\section*{Transient curl of a pad wetted on one face}

\subsection*{Premises and signs}

A strip is cut from a polishing-pad top sheet before lamination. One face is wetted at $t=0$; the back is dry and sealed.

\begin{itemize}
\item Thickness $h=$ 1.3 mm. Linear swelling strain at saturation $e=$ 0.003.
\item Depth $z$ runs from the wet face ($z=0$) to the back ($z=h$).
\item Water content $c(z,t)$ is scaled to saturation: $c=1$ at the wet face for $t>0$, and $c=0$ inside at $t=0$. The local free swelling strain is $e\,c$.
\item Diffusivity $D$ is constant. For numbers, an assumed value is used: $D=$ 10⁻¹¹ m$^2$/s. Times in hours are therefore those of this model pad.
\item The strip is slender and linearly elastic. Its modulus is uniform and independent of water content. Strains are small, plane sections stay plane, and there is no weight, grip or other load. Elastic balance holds at every instant.
\item Curvature $\kappa>0$ means that the wet face is convex.
\end{itemize}

\subsection*{From water profile to curl}

The total strain is linear in depth, $\varepsilon=\varepsilon_0+\kappa(h/2-z)$. The stress is proportional to $\varepsilon-e\,c$. A free strip carries no bending moment:
\begin{equation}
\int_0^h\left(\frac h2-z\right)\left[\varepsilon_0+\kappa\left(\frac h2-z\right)-e\,c\right]dz=0 .
\end{equation}
The $\varepsilon_0$ term integrates to zero and the $\kappa$ term to $\kappa h^3/12$. Hence
\begin{equation}
\kappa=\frac{12e}{h^3}\int_0^h\left(\frac h2-z\right)c\,dz .
\end{equation}
Since $h/2-z$ is the derivative of $z(h-z)/2$, which vanishes at both faces, integration by parts gives
\begin{equation}
\kappa=\frac{6e}{h^3}\int_0^h z(h-z)\left(-\frac{\partial c}{\partial z}\right)dz .
\end{equation}
So curl measures the \emph{gradient} of water content, weighted most strongly at mid-thickness. A uniform water content gives no curl.

\subsection*{Early-time result}

Before water reaches the back, the profile is that of a half-space, $c=\mathrm{erfc}\bigl(z/2\sqrt{Dt}\bigr)$. Extending the integrals to infinity,
\begin{equation}
\int_0^\infty c\,dz=2\sqrt{\frac{Dt}{\pi}},\qquad \int_0^\infty z\,c\,dz=Dt ,
\end{equation}
and therefore
\begin{equation}
\kappa\simeq\frac{12e}{h^3}\left[h\sqrt{\frac{Dt}{\pi}}-Dt\right]
=\frac{12e}{h^3}\left[\frac{h^2}{4\pi}-\left(\sqrt{Dt}-\frac{h}{2\sqrt\pi}\right)^2\right].
\end{equation}
The completed square shows the peak of this estimate:
\begin{equation}
t_p=\frac{h^2}{4\pi D},\qquad \kappa_p=\frac{3e}{\pi h}.
\end{equation}
For the given strip, $\kappa_p=$ 2.20 m$^{-1}$, a radius of 0.454 m, at $t_p=$ 3.74 h.

\subsection*{Full history with a sealed back}

Let $\tau=Dt/h^2$ and $\mu_n=(n+\tfrac12)\pi$. Separation of variables, with $c=1$ at the front and $\partial c/\partial z=0$ at the back, gives
\begin{equation}
c=1-\sum_{n=0}^\infty\frac{2}{\mu_n}\sin\left(\frac{\mu_n z}{h}\right)e^{-\mu_n^2\tau}.
\end{equation}
The moment integral then gives $\kappa=(e/h)\,g(\tau)$, where
\begin{equation}
g(\tau)=24\sum_{n=0}^\infty\left[\frac{(-1)^n}{\mu_n^3}-\frac{1}{2\mu_n^2}\right]e^{-\mu_n^2\tau}.
\end{equation}
The series peaks at $\tau=$ 0.0846 with $g=$ 0.960. The early estimate gives $\tau=1/4\pi=$ 0.0796 and $g=3/\pi=$ 0.955.

Every exponential decays, so the curl tends to zero. It does so from the positive side:
\begin{itemize}
\item The gradient $\partial c/\partial z$ itself obeys the diffusion equation.
\item It starts as a negative pulse at the wet face. Its own slope is zero there, because $c$ is held fixed, and its value is zero at the back.
\item Diffusion under these conditions creates no positive values. The gradient form of $\kappa$ is then positive for $t>0$.
\end{itemize}
The early estimate reaches zero at $Dt=h^2/\pi$ and turns negative afterwards. That part of it must be discarded; the series replaces it.

\subsection*{Question}

The curl is read at 1 h and at 24 h after wetting. One item is changed at a time:
\begin{enumerate}
\item[(a)] swelling strain $e$ doubled;
\item[(b)] diffusivity $D$ doubled;
\item[(c)] thickness $h$ doubled;
\item[(d)] back face held dry ($c=0$) and open, instead of sealed;
\item[(e)] both faces wetted.
\end{enumerate}
For each change, does the curl rise or fall, and by what factor?

\subsection*{Prediction by reasoning}

The reduced times of the unchanged strip are $\tau_1=$ 0.0213 and $\tau_2=$ 0.511. The first reading lies before the peak, the second after it.

\textbf{(a) Double $e$.} The water profile does not contain $e$. Curl is proportional to $e$, so it doubles at both readings. The peak doubles and its time stays put.

\textbf{(b) Double $D$.} $D$ enters through the product $Dt$. The same history runs at twice the speed: same peak height, half the peak time.
\begin{itemize}
\item First reading: $2\tau_1$ is still below $1/4\pi$, so the curl is still climbing. It rises. The leading term grows by $\sqrt2$; the subtracted term $Dt$ doubles, so the gain is less than $\sqrt2$.
\item Second reading: the strip is further along its decay. Curl falls.
\end{itemize}
A faster pad thus curls more early and less late. The sign of the response depends on the reading time.

\textbf{(c) Double $h$.} The peak scales as $1/h$ and its time as $h^2$: half the height, four times the wait.
\begin{itemize}
\item First reading: the leading term scales as $1/h^2$, which suggests one quarter. The subtracted term takes a smaller share in the thicker strip, so the factor is somewhat above one quarter. Curl falls.
\item Second reading: the reduced time of the thick strip is $\tau_2/4$, close behind its peak, while the thin strip has moved far towards uniform water content. The halved scale $e/h$ competes with this delay, and the delay can win. The calculation must decide.
\end{itemize}

\textbf{(d) Dry, open back.} Until water reaches the back, the condition there has no influence. The first reading should stay the same. Later, the sealed strip fills up and flattens, whereas the open strip keeps a gradient. Its steady profile is $c=1-z/h$. With $-\partial c/\partial z=1/h$ and $\int_0^h z(h-z)\,dz=h^3/6$,
\begin{equation}
\kappa_\infty=\frac eh=\frac{\pi}{3}\,\kappa_p .
\end{equation}
The curl becomes permanent, slightly above the estimated peak of the sealed strip.

\textbf{(e) Both faces wetted.} The profile is symmetric about mid-thickness and $h/2-z$ is antisymmetric. Their product integrates to zero. The strip lengthens without curling at either reading.

\subsection*{Prediction by calculation}

\textbf{First reading.} The early estimate gives two factors:
\begin{equation}
\frac{\kappa(2D)}{\kappa(D)}=\sqrt2\,\frac{1-\sqrt{2\pi\tau_1}}{1-\sqrt{\pi\tau_1}},\qquad
\frac{\kappa(2h)}{\kappa(h)}=\frac14\,\frac{1-\tfrac12\sqrt{\pi\tau_1}}{1-\sqrt{\pi\tau_1}} .
\end{equation}
They are 1.21 and 0.294. Both agree with the predicted bounds.

\textbf{Second reading, sealed back.} For the unchanged strip the $n=0$ term carries the sum:
\begin{equation}
\kappa\simeq\frac eh\left(\frac{192}{\pi^3}-\frac{48}{\pi^2}\right)e^{-\pi^2\tau_2/4}.
\end{equation}
Doubling $D$ multiplies this by a further $e^{-\pi^2\tau_2/4}=$ 0.283.

For double thickness the factor is $g(\tau_2/4)/2g(\tau_2)=$ 1.23. It exceeds one: the delay wins, and the thick strip now curls more. The two histories cross between the readings, where $g(\tau)=\tfrac12 g(\tau/4)$. The root is $\tau=$ 0.416, or 19.5 h.

Time $t$ after wetting is varied in the plot of the sealed-back series, with $e=$ 0.003 fixed and $D=$ 10⁻¹¹ m$^2$/s and $h=$ 1.3 mm except where doubled. Doubling $D$ moves the same peak to earlier times, so its curve lies above the unchanged one at the first reading and below it at the second. Doubling $h$ gives a lower, later peak, and its curve crosses the unchanged one shortly before the second reading.

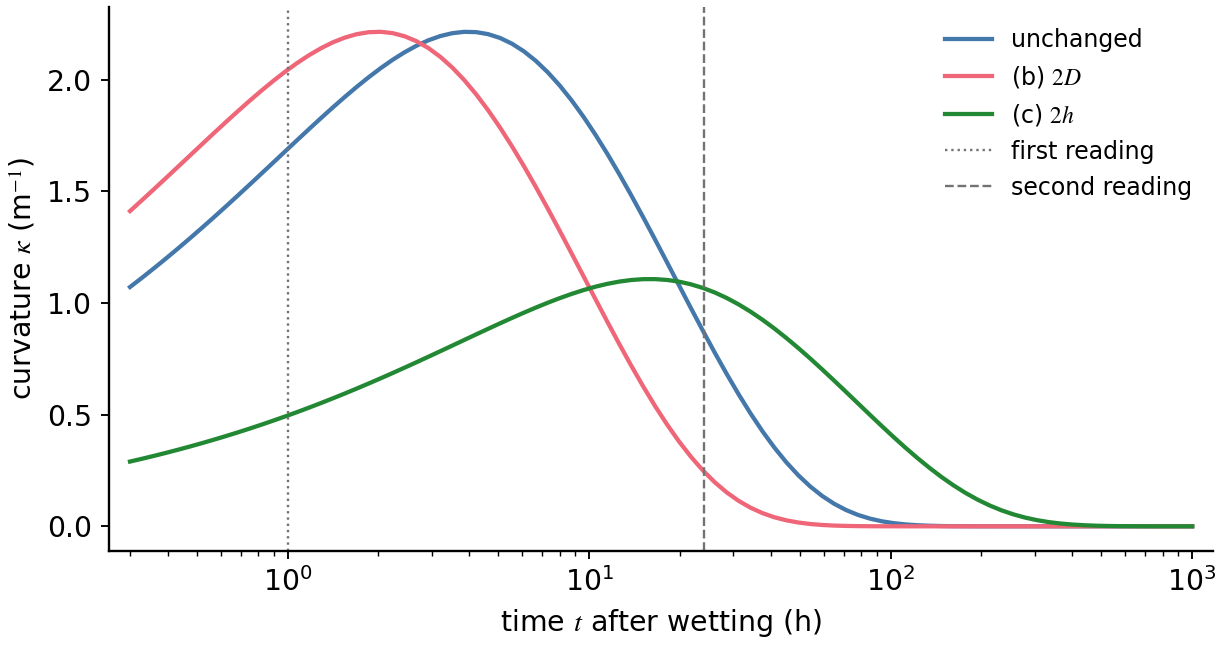

\textbf{Dry, open back.} The transient profile is
\begin{equation}
c=1-\frac zh-\sum_{n=1}^\infty\frac{2}{n\pi}\sin\left(\frac{n\pi z}{h}\right)e^{-n^2\pi^2\tau}.
\end{equation}
Terms with odd $n$ are symmetric about mid-thickness and give no moment. Writing $n=2m$ for the rest,
\begin{equation}
\kappa=\frac eh\left[1-\frac{6}{\pi^2}\sum_{m=1}^\infty\frac{e^{-4\pi^2m^2\tau}}{m^2}\right].
\end{equation}
Each subtracted term shrinks with time, so this curl rises steadily to $e/h$. At the second reading it is 2.66 times that of the sealed strip.

Curvatures below are in m$^{-1}$ and times in h. Peak columns use the early estimate. The first reading uses the early estimate for the sealed strip and the series for the open one. The second reading uses the series.

\begin{center}
\begin{tabular}{lcccc}
\hline
Strip & $\kappa_p$ & $t_p$ & $\kappa$ at 1 h & $\kappa$ at 24 h\\
\hline
unchanged & 2.20 & 3.74 & 1.69 & 0.869\\
(a) $2e$ & 4.41 & 3.74 & 3.38 & 1.74\\
(b) $2D$ & 2.20 & 1.87 & 2.05 & 0.246\\
(c) $2h$ & 1.10 & 14.9 & 0.496 & 1.07\\
(d) dry, open back & no peak & -- & 1.69 & 2.31\\
(e) both faces wet & 0 & -- & 0 & 0\\
\hline
\end{tabular}
\end{center}

\subsection*{Answer in signs}

\begin{center}
\begin{tabular}{lcc}
\hline
Change & First reading & Second reading\\
\hline
(a) $2e$ & up, factor 2 & up, factor 2\\
(b) $2D$ & up, factor 1.21 & down, factor 0.283\\
(c) $2h$ & down, factor 0.294 & up, factor 1.23\\
(d) dry, open back & same to the figures shown & up, factor 2.66\\
(e) both faces wet & down to zero & down to zero\\
\hline
\end{tabular}
\end{center}

Strain sets the scale of the curl. Diffusivity sets the clock. Thickness sets both, and the condition at the back decides whether the curl disappears.